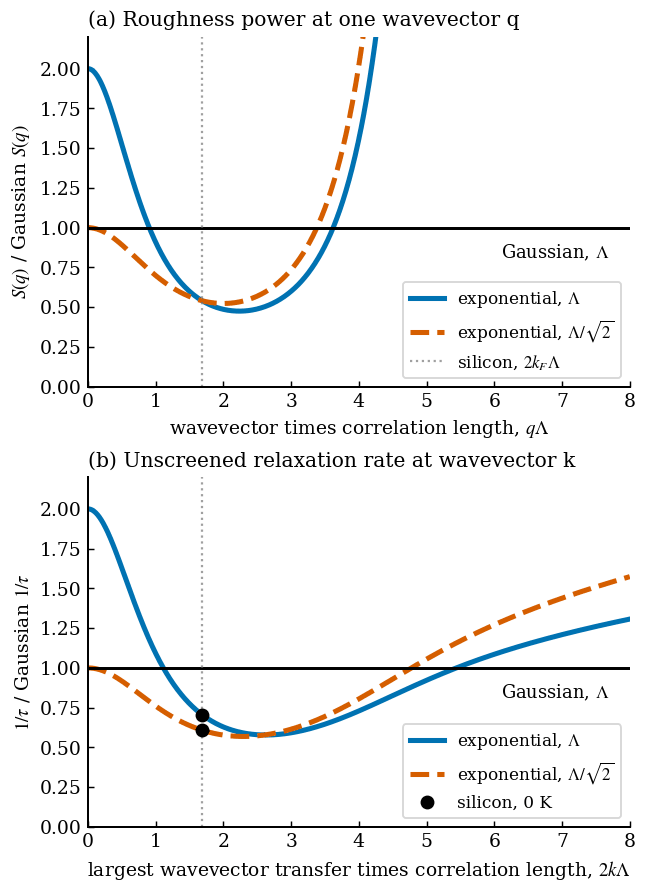

Three descriptions of a rough interface share the same rms height. The height correlation at distance $r$ is proportional to $e^{-r^2/\Lambda^2}$ (Gaussian), $e^{-r/\Lambda}$ (blue) or $e^{-\sqrt2\,r/\Lambda}$ (orange). The rates are first-order, unscreened and elastic, for electrons of wavevector $k$ in one subband.

**1. Which interface scatters least?**

Follow the lowest line in panel (b). Just right of zero it is orange. Blue takes over where the two coloured curves meet, and the black Gaussian line takes over where blue climbs back through 1. Each correlation therefore gives the highest roughness-limited mobility in one range of $2k\Lambda$: the short exponential for long electron waves, the Gaussian for short ones, and the exponential with the full $\Lambda$ between them.

**2. On the silicon line, the coloured curves practically coincide in (a). Why are the dots in (b) apart?**

Panel (a) compares the power at a single wavevector, here the backscattering value $2k_F$. The rate also collects every smaller transfer $q$, and left of the dotted line blue lies above orange. The factor $1-\cos\theta$ favours large scattering angles $\theta$ but does not remove the others.

The dots read about 0.71 and 0.61, so the orange interface has a mobility higher by $0.71/0.61\approx1.16$. Matching two roughness spectra at $2k_F$ does not match their mobilities.

**3. The silicon channel has $\Lambda=1.5$ nm and $10^{13}$ electrons per cm². What would make the Gaussian interface the best one there?**

The abscissa must grow from 1.68 to the point where blue recrosses 1 in (b); orange has already crossed by then. That is a factor of about 3.2, and there are two ways to obtain it.

- **More electrons.** Since $k_F\propto\sqrt n$, the density $n$ must rise about tenfold, to $10^{14}$ cm⁻². With the depletion charge of $3\times10^{12}$ cm⁻² unchanged, the oxide field would rise from 6 to roughly 50 MV/cm, far beyond breakdown.
- **Longer correlation.** At fixed density, $\Lambda\approx4.8$ nm is enough.

The ranking can thus be reversed by the way the interface is made, but not by the gate.

**4. Blue recrosses 1 near 3.6 in (a). Why does it do so much later in (b)?**

Write $\rho(q)$ for the blue curve in (a) and $S_G$ for the Gaussian spectrum. With $q=2k\sin(\theta/2)$, the blue curve in (b) is a weighted mean of $\rho$:

$$\frac{\int_0^{2k}\rho\,w\,dq}{\int_0^{2k}w\,dq},\qquad w=\frac{q^2S_G(q)}{\sqrt{4k^2-q^2}}.$$

When $2k\Lambda=3.6$, the mean includes the whole trough of (a). The only values above 1 lie at small $q$, where $q^2$ suppresses them. Larger $k$ admits the steep rise on the right, but there $S_G$ is already small, so even a large $\rho$ enters with little weight. The surplus needs a further stretch of $k$ to repay the deficit.

**5. Far to the right, do the coloured curves in (b) level off?**

No, as long as the exponential correlations hold down to arbitrarily short distances. For $2k\Lambda\gg1$, apart from a common prefactor,

$$\frac1\tau\sim\frac1{k^3}\int_0^{2k}q^2S(q)\,dq.$$

The Gaussian integral converges. The cusp of an exponential correlation at $r=0$ gives $S\propto q^{-3}$, so its integral grows as $\ln k$. The steep divergence in (a) becomes a logarithm in (b): each doubling of $k$ eventually adds $\ln2/\sqrt\pi\approx0.39$ to the blue curve.

For orange the increment is $\sqrt2$ times larger, because the tail is inversely proportional to the decay length. The ratio of orange to blue must therefore tend to $\sqrt2$. At the right edge of (b) it has reached only about 1.2, since the constants beside a logarithm fade slowly. So the shorter decay length, which wins at small $k$, costs most at large $k$. On a real interface, the atomic spacing ends the growth.